\section*{Relaxing a vacancy cell with a graph-Laplacian preconditioner}

\subsection*{Problem}

Tungsten is represented by a harmonic spring model on a bcc lattice, and every result below belongs to that model. The assumed lattice parameter is $a=$ 3.2 \AA. First neighbours, at $r_{nn}=\sqrt3\,a/2$, are joined by springs of assumed stiffness $\gamma=$ 5 eV/\AA$^2$. Second neighbours, at distance $a$, are joined by springs of assumed stiffness $2\gamma/3$. There are no other springs.

The periodic cell is a cube of edge $L=na$, with $n$ even and at least 4. One atom is removed together with its 14 springs. All springs have their rest length in the perfect lattice, so the remaining atoms stay free of force at their lattice sites. The Hessian $H$ is taken there.

The optimiser uses, for first and second neighbours,
\begin{equation}
P_{ij}=-\mu\,e^{-A(r_{ij}/r_{nn}-1)},\qquad P_{ii}=-\sum_{j\ne i}P_{ij},
\end{equation}
and $P_{ij}=0$ for more distant pairs. It acts alike on the three Cartesian components. The settings are $\mu=$ 4 eV/\AA$^2$ and $A=$ 3.

Let $\kappa$ be the largest value of $u^{T}Hu/u^{T}Pu$ divided by the smallest, taken over displacements $u$ that are not uniform translations.

\begin{enumerate}
\item Find the long-wave values of this quotient in the perfect crystal, and their ratio.
\item Find a bound on $\kappa$ for the vacancy cell that does not depend on $L$.
\item How many preconditioned conjugate-gradient steps guarantee that the error, in the norm $\sqrt{u^{T}Hu}$, falls to 0.001 of its initial value?
\item A shift $c=$ 0.4 eV/\AA$^2$ is added to every diagonal element of $P$. At what cell length does it begin to matter in the perfect crystal?
\end{enumerate}

\subsection*{Step 1: write both matrices as sums over bonds}

Let $\hat n_b$ be the unit vector along bond $b$, and $\Delta u_b$ the difference of the displacements at its ends. Then
\begin{equation}
u^{T}Hu=\sum_b \gamma_b(\hat n_b\cdot\Delta u_b)^2,\qquad
u^{T}Pu=\sum_b w_b|\Delta u_b|^2 .
\end{equation}
The weights are $w_1=\mu$ and $w_2=\mu\rho$, where
\begin{equation}
\rho=e^{-A(2/\sqrt3-1)} .
\end{equation}
Here $\rho=$ 0.629.

\textbf{Predict.} Which side of the bound on $\kappa$ follows at once, with or without a vacancy?

\textbf{Check.} The upper side. Since $(\hat n_b\cdot\Delta u_b)^2\le|\Delta u_b|^2$, comparison bond by bond gives
\begin{equation}
u^{T}Hu\le\frac{\gamma}{\mu}\max\left(1,\frac{2}{3\rho}\right)u^{T}Pu .
\label{upper}
\end{equation}
The lower side is harder, because a bond can rotate without stretching.

\subsection*{Step 2: go to plane waves}

In the perfect crystal, a wave of wavevector $q$ sees $\sum_R \gamma_R\hat R\hat R^{T}(1-\cos q\cdot R)$, summed over the 14 neighbour vectors $R$. Put $c_i=\cos(q_ia/2)$, $s_i=\sin(q_ia/2)$, $x=1-c_xc_yc_z$ and $S=s_x^2+s_y^2+s_z^2$. The sums give
\begin{equation}
H(q)=\frac{8\gamma}{3}\,(x\,I+D),\qquad P(q)=\mu\,(8x+4\rho S),
\label{symbols}
\end{equation}
where $D_{ii}=s_i^2$, $D_{xy}=s_xs_yc_z$, and the other elements follow by permutation.

\textbf{Predict.} How does each symbol scale as $q\to0$?

\textbf{Check.} Both scale as $q^2$. With $x\to a^2q^2/8$, $S\to a^2q^2/4$ and $D\to a^2qq^{T}/4$,
\begin{equation}
H(q)\to\frac{\gamma a^2}{3}\,(q^2I+2qq^{T}),\qquad P(q)\to\mu a^2(1+\rho)\,q^2 .
\end{equation}
The eigenvalues of $H(q)$ are $\gamma a^2q^2$ for longitudinal waves and $\gamma a^2q^2/3$ for transverse waves, in every direction, so the model is elastically isotropic. For atomic mass $m$ these equal $mc_L^2q^2$ and $mc_T^2q^2$. Division by $P(q)$ removes $q$:
\begin{equation}
\lambda_L=\frac{\gamma}{\mu(1+\rho)},\qquad \lambda_T=\frac{\lambda_L}{3},\qquad
\frac{\lambda_L}{\lambda_T}=\frac{c_L^2}{c_T^2}=3 .
\end{equation}
The stiffness units cancel, leaving $\lambda_L=$ 0.767 and $\lambda_T=$ 0.256. This answers part 1.

\subsection*{Step 3: bound the short waves too}

The long-wave ratio does not settle the rest of the Brillouin zone. Let $\Pi=s_x^2s_y^2s_z^2$ and $G=S-2x=1+2c_xc_yc_z-c_x^2-c_y^2-c_z^2$. Each principal $2\times2$ minor of $D$ equals $\Pi$, and $\det D=\Pi G$. Therefore
\begin{equation}
\det(\lambda I-D)=\lambda^2(\lambda-S)+\Pi(3\lambda-G).
\end{equation}

\textbf{Predict.} Can $D$ have an eigenvalue below $G/3$?

\textbf{Check.} No. Suppose $\lambda<G/3$. Because $G\le S$, also $\lambda<S$, so neither term is positive. Both vanish only if $\lambda=0$ and $\Pi=0$, which requires $G>0$. But $\Pi=0$ means that some $s_i$ is zero. If $s_x=0$, then $c_x=\pm1$ and $G=-(c_y\mp c_z)^2\le0$, a contradiction; the other axes are alike.

The smallest eigenvalue of $H(q)$ is therefore at least $(8\gamma/3)(x+G/3)=(8\gamma/9)(x+S)$. Since $\rho<1$, $P(q)\le8\mu(x+S)$, and for every displacement $v$ of the perfect crystal
\begin{equation}
v^{T}H_0v\ge\frac{\gamma}{9\mu}\,v^{T}P_0v .
\label{lower}
\end{equation}
The subscript 0 marks the perfect crystal.

\subsection*{Step 4: put the missing atom back}

Take any displacement $u$ of the vacancy cell and extend it by a displacement $u_0$ of a fictitious atom on the empty site. The 14 restored springs are the spokes. The 14 atoms at their outer ends form a cage, held together by 36 springs that the vacancy leaves intact. If the spokes cost at most a fixed multiple of the cage springs, (\ref{lower}) carries over.

Place the vacancy at the origin. Eight cage atoms sit at $a\sigma/2$ with $\sigma_i=\pm1$, and six sit at $\pm a$ on the axes. Reflections in the three coordinate planes split the 42 cage displacements into independent sectors, labelled by the sign that the displacement field gains under each reflection. Amplitudes $U_i$ belong to the corner atoms and $V_i$ to the atoms on axis $i$, with $s=U_1+U_2+U_3$. The sums of $\gamma_b(\hat n_b\cdot\Delta u_b)^2$, in units of $8\gamma/3$, are $T$ for the spokes, minimised over $u_0$, and $Q$ for the cage.

\begin{center}
\begin{tabular}{lll}
signs & corner displacement & axis-atom displacement\\ \hline
$+++$ & $(U_1\sigma_x,U_2\sigma_y,U_3\sigma_z)$ & $\pm V_i$ along axis $i$\\
$-++$ & $(U_1,U_2\sigma_x\sigma_y,U_3\sigma_x\sigma_z)$ & $V_i$ along $x$\\
$--+$ & $(U_1\sigma_y,U_2\sigma_x,U_3\sigma_x\sigma_y\sigma_z)$ & $\pm V_1$ along $y$, $\pm V_2$ along $x$\\
$---$ & $(U_1\sigma_y\sigma_z,U_2\sigma_x\sigma_z,U_3\sigma_x\sigma_y)$ & none
\end{tabular}
\end{center}

Permuting the axes gives the remaining sectors, and the count is $6+3\cdot6+3\cdot5+3=42$.

\textbf{Predict.} In which sector are the spokes costliest relative to the cage?

\textbf{Check.} Work through the four types.

For $+++$, $T=s^2+\frac12\sum_iV_i^2$ and $Q=\sum_i(V_i+s-2U_i)^2+4\sum_iU_i^2$. Completing squares gives
\begin{equation}
Q-T=\frac12\sum_i(V_i+2s-4U_i)^2\ge0 .
\end{equation}

For $-++$, let $g=V_1-U_1+U_2+U_3$. Then $T=(g-2U_2-2U_3)^2/3$ and $Q\ge g^2+4U_2^2+4U_3^2$. The Cauchy--Schwarz inequality gives $T\le Q$.

For $--+$, let $h=U_1+U_2-U_3$. Then $T=(h+2U_3)^2$ and $Q\ge h^2+4U_3^2$, so $T\le2Q$.

For $---$, $T=s^2$ and $Q=\sum_i(s-2U_i)^2$. The three bracketed terms add up to $s$, so $T\le3Q$, with equality when the $U_i$ are equal. This is the costliest sector: alternate corners move inward and outward.

With the minimising $u_0$, the extended displacement $v$ therefore obeys $v^{T}H_0v\le(1+3)\,u^{T}Hu$. Restoring bonds cannot lower the Laplacian form, so $u^{T}Pu\le v^{T}P_0v$. Together with (\ref{lower}),
\begin{equation}
u^{T}Hu\ge\frac14\,v^{T}H_0v\ge\frac{\gamma}{36\mu}\,v^{T}P_0v\ge\frac{\gamma}{36\mu}\,u^{T}Pu .
\end{equation}
Dividing the upper bound (\ref{upper}) by this lower bound gives
\begin{equation}
\kappa\le36\,\max\left(1,\frac{2}{3\rho}\right).
\end{equation}
Neither $L$ nor the number of atoms appears. With $2/(3\rho)=$ 1.06, the answer to part 2 is $\kappa\le$ 38.2.

\subsection*{Step 5: turn the bound into steps}

The energy is quadratic, and the forces sum to zero, so $Pz=f$ has a solution $z$ for the force vector $f$. In exact arithmetic, the conjugate-gradient error after $k$ steps is at most
\begin{equation}
2\left(\frac{\sqrt\kappa-1}{\sqrt\kappa+1}\right)^{k}
\end{equation}
times the initial error in the stated norm. Setting this factor to the required 0.001 and rounding up gives 24 steps. This answers part 3, for every allowed cell size.

\subsection*{Step 6: add the shift}

\textbf{Predict.} Which waves does $c$ disturb first as the cell grows?

\textbf{Check.} The longest ones, because their $P(q)$ tends to zero while $c$ stays fixed. For $q=2\pi/L$ the long-wave form of $P(q)$ equals $c$ when
\begin{equation}
L^{*}=2\pi a\sqrt{\frac{\mu(1+\rho)}{c}}
=\frac{4\pi}{\sqrt3}\,r_{nn}\sqrt{\frac{\mu(1+\rho)}{c}} .
\end{equation}
The square root has no unit, so $L^*$ carries that of $a$: $L^{*}=$ 81.1 \AA, or 25.4 lattice parameters. At this length the shift halves the long-wave transverse quotient; in general it divides it by $1+(L/L^{*})^2$. This answers part 4.

To see the growth in $\kappa$, compare two waves of the perfect crystal. The transverse wave along $[100]$ with $q=2\pi/L$ has $x_n=1-\cos(\pi/n)$ and $p_n=\mu[8x_n+4\rho\sin^2(\pi/n)]$. The longitudinal wave at $q=(\pi/a)(1,1,0)$ has stiffness $8\gamma$ and $P(q)=8\mu(1+\rho)$. Their quotients give
\begin{equation}
\kappa_c\ge\frac{3\,(p_n+c)}{x_n\,[8\mu(1+\rho)+c]},\qquad
\kappa_H\ge\frac{3}{x_n},
\end{equation}
where $\kappa_c$ belongs to $P+cI$ and $\kappa_H$ to the Hessian without a preconditioner.

\begin{center}
\begin{tabular}{rrr}
$n=L/a$ & lower bound on $\kappa_H$ & lower bound on $\kappa_c$\\ \hline
20 & 244 & 4.83\\
40 & 973 & 10.4\\
80 & 3890 & 32.6
\end{tabular}
\end{center}

Since $x_n\to\pi^2/(2n^2)$, the bound on $\kappa_H$ grows as $L^2$ from the start. The bound on $\kappa_c$ approaches the same power when $p_n$ is far below $c$, that is, for $L\gg L^{*}$. With $c=0$ that growth is absent, and the size-independent bound of Step 4 holds with the vacancy in place.

The curve for $c=0$ stays close to 3 at every cell length, while the other two climb. Plotted against $L/a$ are the lower bounds on $\kappa$ from the same two waves of the perfect crystal, without a preconditioner, with $P+cI$ at $c=$ 0.4 eV/\AA$^2$, and with $P$ alone, all for $\mu=$ 4 eV/\AA$^2$ and $A=$ 3. Around $L^{*}$, the vertical line, the shifted curve bends away from the flat one, and in long cells it rises parallel to the curve without a preconditioner.

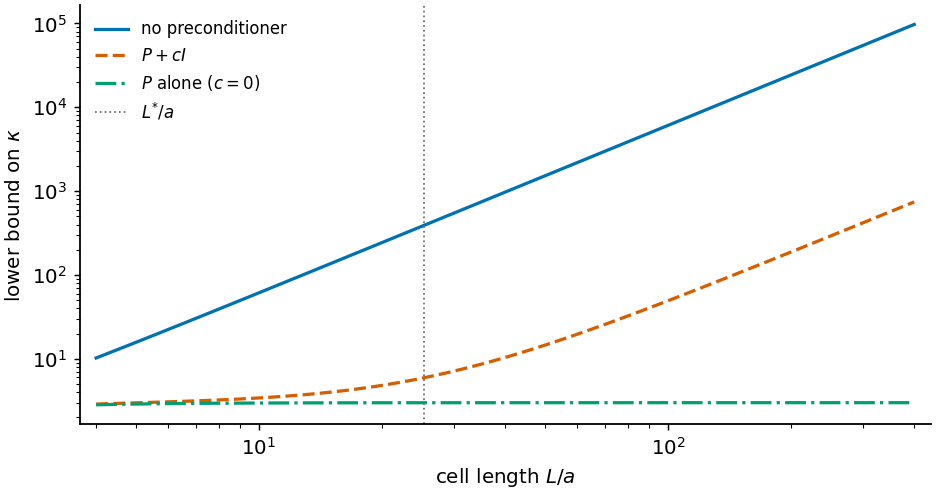

